# Where a contact angle ceases to exist

A model metal particle rests on a flat, rigid oxide at 1200 K, with every surface and the interface equilibrated with oxygen gas. Its contact angle $\theta$ obeys $W_{ad}=\gamma_m(1+\cos\theta)$, where $\gamma_m$ is the metal's surface energy and $W_{ad}$ the work of separation when the new surfaces equilibrate with the gas. If they instead keep the oxygen they inherit, the work is $W_{sep}$.

The curves show $2\gamma_m$, $W_{ad}$ and $W_{sep}$, in no stated order.

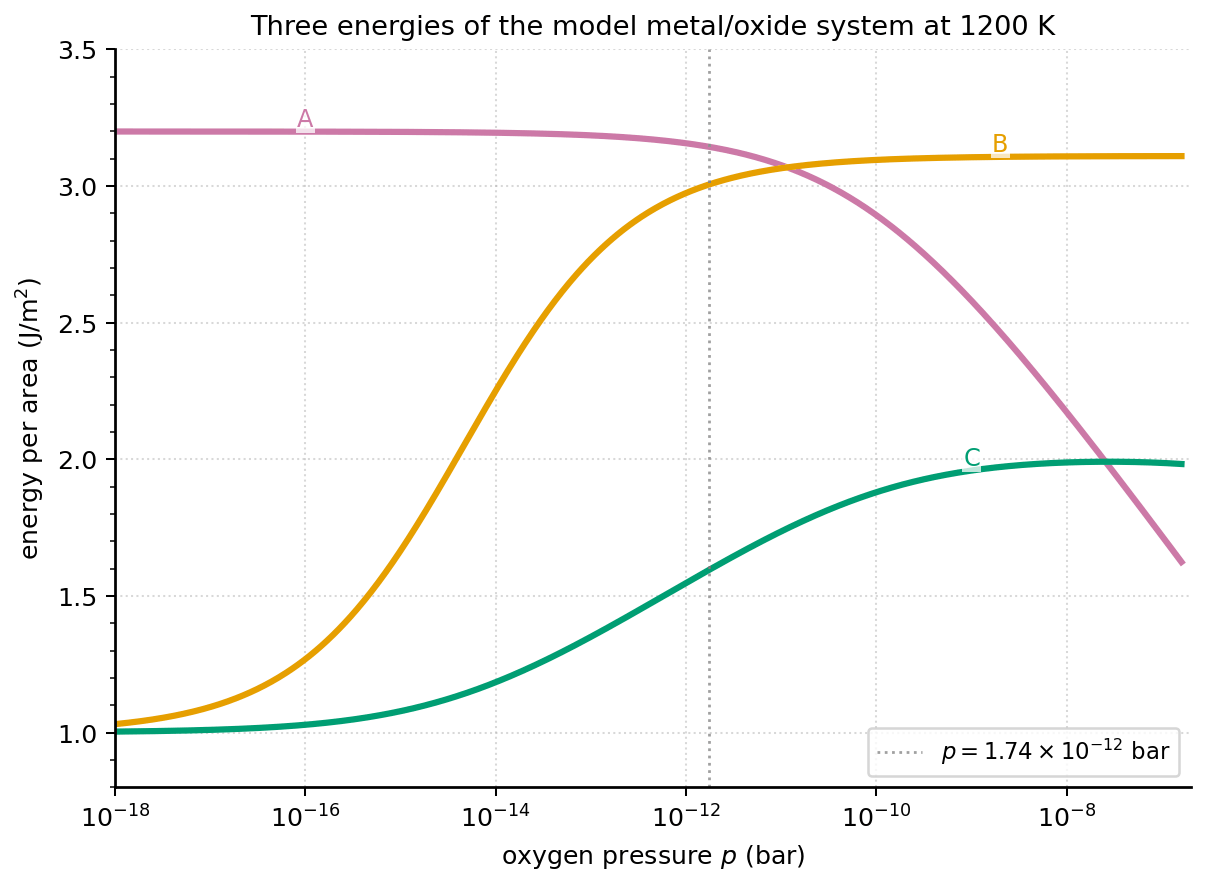

**Exercise**

1. Assign the curves.
2. Over what pressure range drawn does a finite contact angle exist?
3. With oxide-surface energy $\gamma_{ox}$ and interface energy $\gamma_{int}$, $W_{ad}=\gamma_m+\gamma_{ox}-\gamma_{int}$. Starting from $10^{-10}$ bar, which contributes more to ending that range: the change in $\gamma_m$ or in $\gamma_{int}-\gamma_{ox}$?
4. Estimate the mean oxygen occupation $n$ of the metal's surface sites between $10^{-10}$ and $10^{-8}$ bar. Each site has area $a=0.08$ nm², and $d\gamma_m/d\mu=-n/a$, with $\mu=\tfrac12kT\ln(p/1\,\text{bar})$.

**Solution**

1. Adsorbed oxygen lowers $\gamma_m$, so the curve that never rises, A, is $2\gamma_m$. Equilibration of fresh surfaces can only release free energy, so $W_{sep}\ge W_{ad}$: B is $W_{sep}$ and C is $W_{ad}$.

2. A finite angle needs $0<W_{ad}<2\gamma_m$, so C must lie below A. This holds up to their crossing, near $2.5\times10^{-8}$ bar. Using B instead would end the range more than three decades too early.

3. The gap between A and C is
$$2\gamma_m-W_{ad}=\gamma_m+(\gamma_{int}-\gamma_{ox}).$$
It shrinks from about $2.89-1.88=1.01$ J/m² to zero at the crossing. A falls by 0.90, so $\gamma_m$ supplies 0.45 and $\gamma_{int}-\gamma_{ox}$ the larger part, 0.56. The angle vanishes because oxygen cheapens both metal surface and interface, until covering oxide with metal costs nothing. In $W_{ad}$ these falls oppose each other, so C barely rises.

4. Per decade of pressure, $2\gamma_m$ falls by
$$\frac{n\,kT\ln10}{a}\approx0.48\,n\ \mathrm{J/m^2}.$$
A drops by about 0.73 J/m² over the two decades, so $n\approx0.365/0.48\approx0.76$. About three-quarters of the metal sites carry oxygen, whereas the flat left end of A belongs to nearly bare metal.